\section*{Critical depth for complete WF$_6$ supply in a contact hole}

A cylindrical hole of diameter $d$ and depth $L$ grows conformally at a given instant if its wall and floor consume WF$_6$ at the same molar flux $J$ (mol per area and time). The model assumes steady axial diffusion with constant diffusivity $D$, a concentration $c(z)$ uniform over each cross-section, and a flux $J$ independent of $c$ as long as $c\ge 0$. The mouth is at $z=0$, where $c=c_0$.

\subsection*{Supply condition}

The flux through depth $z$ feeds the floor and the wall below $z$:
\begin{equation}
-D\,\frac{\pi d^2}{4}\,\frac{dc}{dz}=J\left[\frac{\pi d^2}{4}+\pi d\,(L-z)\right].
\end{equation}
Hence $c$ falls monotonically and is lowest at the floor. Integration from $0$ to $L$, with $c(L)\ge 0$, gives
\begin{equation}
c_0\ \ge\ c_{\min}=\frac{JL}{D}\left(1+\frac{2L}{d}\right).
\end{equation}
The first term is the floor's demand, the second the wall's.

\subsection*{Dimensional analysis}

Five quantities ($L,d,D,c_0,J$) in three dimensions (length, time, amount) leave two groups, $L/d$ and
\begin{equation}
x=\frac{Dc_0}{Jd}.
\end{equation}
Equality in the supply condition reads $x=(L/d)(1+2L/d)$. Its positive root is the critical depth $L^*$:
\begin{equation}
\frac{L^*}{d}=\frac{\sqrt{1+8x}-1}{4}.
\end{equation}

\subsection*{Limits and crossovers}

Expanding the root gives
\begin{align}
x\ll1:&\quad L^*=\frac{Dc_0}{J}\left(1-\frac{2Dc_0}{Jd}+\dots\right),\\
x\gg1:&\quad L^*=\sqrt{\frac{Dc_0d}{2J}}-\frac d4+\dots
\end{align}
Small $c_0$, small $D$, large $J$, or large $d$ at fixed $D$ leads to the first line; the opposite limits lead to the second.

For a prescribed depth, $c_{\min}$ tends to $JL/D$ when $L\ll d/2$, with correction factor $1+2L/d$. It tends to $2JL^2/(Dd)$ when $L\gg d/2$, with correction factor $1+d/(2L)$. The floor and wall terms are equal at $L=d/2$, which is critical at $x=1$. The leading asymptotes of $L^*$ cross at $x=1/2$.

How does the critical depth pass from the floor-dominated to the wall-dominated regime? The plot shows $L^*/d$ against $x$, the only remaining parameter, together with the two leading asymptotes. The full root stays below both and departs most from the lower one, in relative terms, at their crossing, where it reaches 62% of their common value.

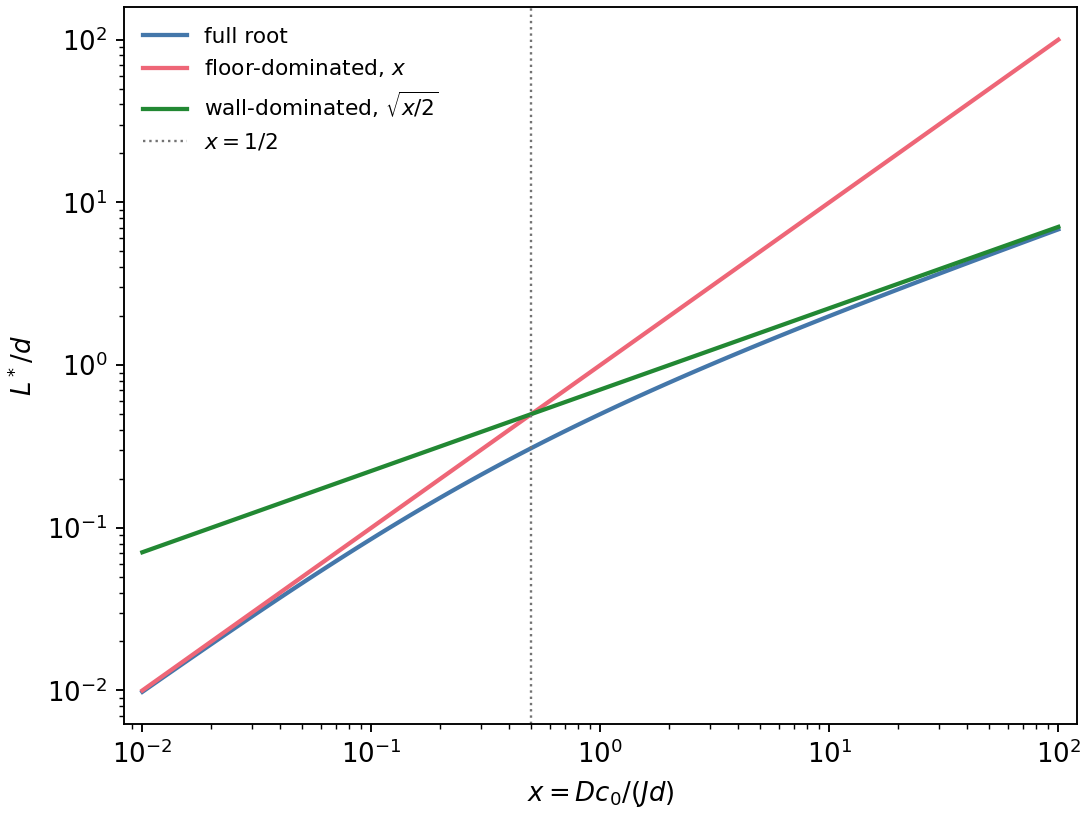

\subsection*{Narrow holes}

For free-molecular flow of point molecules, diffuse wall reflection and $L\gg d$, Knudsen's law gives
\begin{equation}
D=\frac{d\bar v}{3},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},\qquad x=\frac{\bar v c_0}{3J}=\frac{p\,\bar v}{3RTJ},
\end{equation}
where $m$ is the molecular mass and $p=c_0RT$ the WF$_6$ partial pressure at the mouth. Now $d$ cancels from $x$, so $L^*$ is proportional to $d$. At fixed $J$, $x\propto pT^{-1/2}$: low pressure or high temperature lowers $x$. At fixed $L$ and $J$, the leading demand is $c_{\min}=6JL^2/(\bar v d^2)$, so halving the diameter quadruples it.

\subsection*{Nearly closed opening}

Take a uniform hole with $d=$ 10 nm and $L=$ 300 nm at 673 K, with $p=$ 10 Pa, $m=$ 297.8 amu and an assumed flux $J=$ 0.0002 mol\,m$^{-2}$\,s$^{-1}$. The model gives:

\begin{itemize}
\item $\bar v=$ 219 m/s and $D=$ 0.729 mm$^2$/s;
\item $x=$ 652, in the wall-dominated regime;
\item $L^*=$ 178 nm; the two-term large-$x$ formula gives 178 nm;
\item a required mouth pressure of 28.1 Pa for the full depth.
\end{itemize}

The hole is deeper than $L^*$, so growth cannot be conformal at this instant. With $L$, $p$, $T$ and $J$ held fixed during closure, complete supply ends when the diameter falls below
\begin{equation}
d^*=\frac{4L}{\sqrt{1+8x}-1},
\end{equation}
which is 16.9 nm here.